## Passivity criterion for a charge-controlled memristor

**Conventions.** The current $i=dq/dt$ enters the terminal at which the voltage $v$ is counted positive, so $vi$ is the power absorbed by the one-port. The memristor obeys

$$v=M(q)\,i,\qquad M(q)=\frac{d\varphi}{dq},$$

where $\varphi(q)$ is the flux-charge curve and $M$ is continuous on an interval $\mathcal Q$ of admissible charges, of nonzero length. Admissible currents are piecewise continuous and keep $q$ in $\mathcal Q$. The memristor is called passive if

$$E(t_0,t_1)=\int_{t_0}^{t_1}v\,i\,dt\ \ge 0$$

for every initial charge in $\mathcal Q$, every admissible current and every $t_1\ge t_0$.

**Criterion.** The memristor is passive if and only if $M(q)\ge0$ for every $q\in\mathcal Q$. If $M$ is negative anywhere in $\mathcal Q$, repeated cycles extract an unbounded amount of energy.

**Application to a cubic curve.** An active emulator circuit with silicon amplifiers is modelled by

$$\varphi(q)=-Aq+\frac{B}{3}q^3,\qquad A,B>0,\qquad |q|\le q_m .$$

With a resistor $R\ge0$ in series, the memristance at the port is $M(q)=R-A+Bq^2$. The port is passive if and only if $R\ge A$. Under the drive $q=q_0+Q\sin\omega t$, with $|q_0|+Q\le q_m$, the energy extracted per cycle is

$$W=\pi\omega Q^2\left(A-R-Bq_0^2-\frac{BQ^2}{4}\right).$$

A negative $W$ means that the port absorbs energy $|W|$ per cycle.

## Proof of the criterion

**Sufficiency.** Substituting the memristor law gives $E=\int M(q)\,i^2\,dt$. If $M\ge0$ on $\mathcal Q$, the integrand is never negative, hence $E\ge0$.

**Necessity.** Suppose $M(q_*)<0$ and put $m=-M(q_*)/2>0$. By continuity there is an interval $[a,b]\subset\mathcal Q$, with $a<b$, on which $M\le-m$. Start at $q=a$, apply the constant current $+I$ until $q=b$, then $-I$ until $q=a$. On both legs $i^2dt=I\,|dq|$, so the round trip absorbs

$$E=2I\int_a^bM\,dq=2I\,[\varphi(b)-\varphi(a)]\le-2mI(b-a)<0 .$$

This contradicts passivity. After $n$ round trips the extracted energy is at least $2nmI(b-a)$, which grows without bound. From any other initial charge, a constant current reaches $a$ at a finite energy cost, because $M$ is bounded on the closed interval in between. The criterion therefore also holds if passivity is defined by a finite bound on the energy extractable from each state. $\square$

## Proof of the cubic results

Since $Bq^2\ge0$ and $q=0$ is admissible, the smallest value of $M$ is $R-A$. The criterion then gives $R\ge A$. For $R<A$, $M$ is negative at the admissible charges with

$$|q|<q_c(R)=\sqrt{\frac{A-R}{B}} .$$

For the cycle energy, set $\theta=\omega t$ and $i=\omega Q\cos\theta$:

$$W=-\omega Q^2\int_0^{2\pi}\left[R-A+B(q_0+Q\sin\theta)^2\right]\cos^2\theta\,d\theta .$$

The integrals of $\cos^2\theta$, $\sin\theta\cos^2\theta$ and $\sin^2\theta\cos^2\theta$ over a period are $\pi$, $0$ and $\pi/4$. Inserting them gives the stated $W$. $\square$

## Question of response

The emulator has the assumed parameters $A=$ 2000 Ω, $B=$ 0.05 Ω/nC² and $q_m=$ 500 nC. In the reference state $R=0$, $q_0=0$, $Q=$ 100 nC and the frequency is $\omega/2\pi=$ 1000 Hz. One condition is changed at a time:

1. The frequency is doubled.
2. The charge amplitude is raised to 450 nC.
3. The coefficient $B$ is doubled.
4. A series resistor of 1900 Ω is added.
5. A series resistor of 2500 Ω is added instead.
6. The sweep is centred on $q_0=$ 350 nC.

How does each change affect the extracted energy per cycle, and does it make the port passive?

### Prediction by reasoning

In the reference state, $M$ is negative for $|q|<$ 200 nC. The whole sweep lies inside this interval, so energy is extracted at every instant with $i\ne0$.

1. **Frequency.** The charge path is unchanged while the current doubles. Power rises by a factor 4 and the period halves, so $W$ doubles. $M(q)$ does not contain $\omega$, so the port stays non-passive.
2. **Amplitude.** The extraction due to $A$ grows as $Q^2$, the absorption due to $B$ as $Q^4$. Their ratio shows that $W$ changes sign at $Q=2q_c(0)$, which the new amplitude exceeds. The cycle now absorbs energy, but the negative interval is still there: the port stays non-passive.
3. **Cubic coefficient.** The absorption due to $B$ doubles, so $W$ falls by the amount $\pi\omega BQ^4/4$, with $B$ the old value. The negative interval narrows by the factor $1/\sqrt2$, but $M(0)=-A$ remains. The port stays non-passive.
4. **Smaller resistor.** The resistor dissipates $\pi\omega Q^2R$ per cycle, and $W$ falls by this amount. It vanishes at $R=A-BQ^2/4$, which is below the passivity threshold $R=A$. The chosen resistor lies between the two values: this cycle absorbs energy, yet the port is not passive.
5. **Larger resistor.** Now $R>A$, so $M>0$ at every charge. The port is passive, and no drive can extract energy.
6. **Offset.** The sweep lies entirely outside the negative interval, so the port absorbs energy at every instant with $i\ne0$. The negative interval remains admissible, and the port stays non-passive. It would become passive if the circuit restricted $\mathcal Q$ to the charges of this sweep.

### Calculation

The formula for $W$ gives the following values; $\Delta W$ is the difference from the reference state.

| Condition | $W$ (nJ) | $\Delta W$ (nJ) | Passive port? |
|---|---:|---:|---|
| Reference | 370 | 0 | no |
| 1. Frequency doubled | 740 | 370 | no |
| 2. Amplitude raised | −2120 | −2490 | no |
| 3. $B$ doubled | 345 | −24.7 | no |
| 4. Smaller resistor | −4.93 | −375 | no |
| 5. Larger resistor | −123 | −493 | yes |
| 6. Sweep offset | −839 | −1210 | no |

The signs agree with the predictions. Changes 2, 4 and 6 turn the extracting cycle into an absorbing one without making the port passive.

Change 4 can be checked by a second drive. With the smaller resistor in place, $M$ is still negative for $|q|<$ 44.7 nC. Reducing the amplitude to 40 nC, at the reference frequency and without offset, keeps the sweep inside this interval. The cycle energy becomes $W=$ 2.53 nJ, which is positive: energy is extracted again. A single absorbing cycle therefore does not establish passivity; the sign of $M$ over all admissible charges does.

The extracted energy per cycle $W$ is plotted against the charge amplitude $Q$ with the smaller resistor in place, for $R=$ 1900 Ω, $A=$ 2000 Ω, $B=$ 0.05 Ω/nC², $q_0=0$ and a frequency of 1000 Hz. It is positive at small amplitudes and changes sign at $Q=$ 89.4 nC, so the two marked drives, at 40 nC and 100 nC, lie on opposite sides of zero although the port is the same.

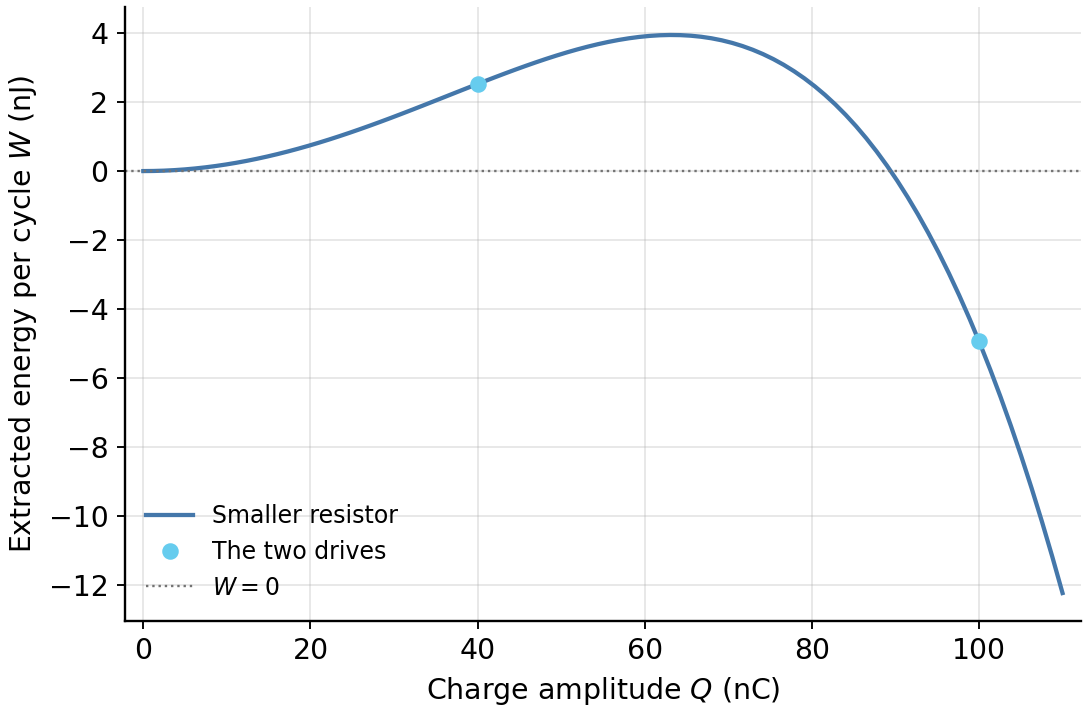

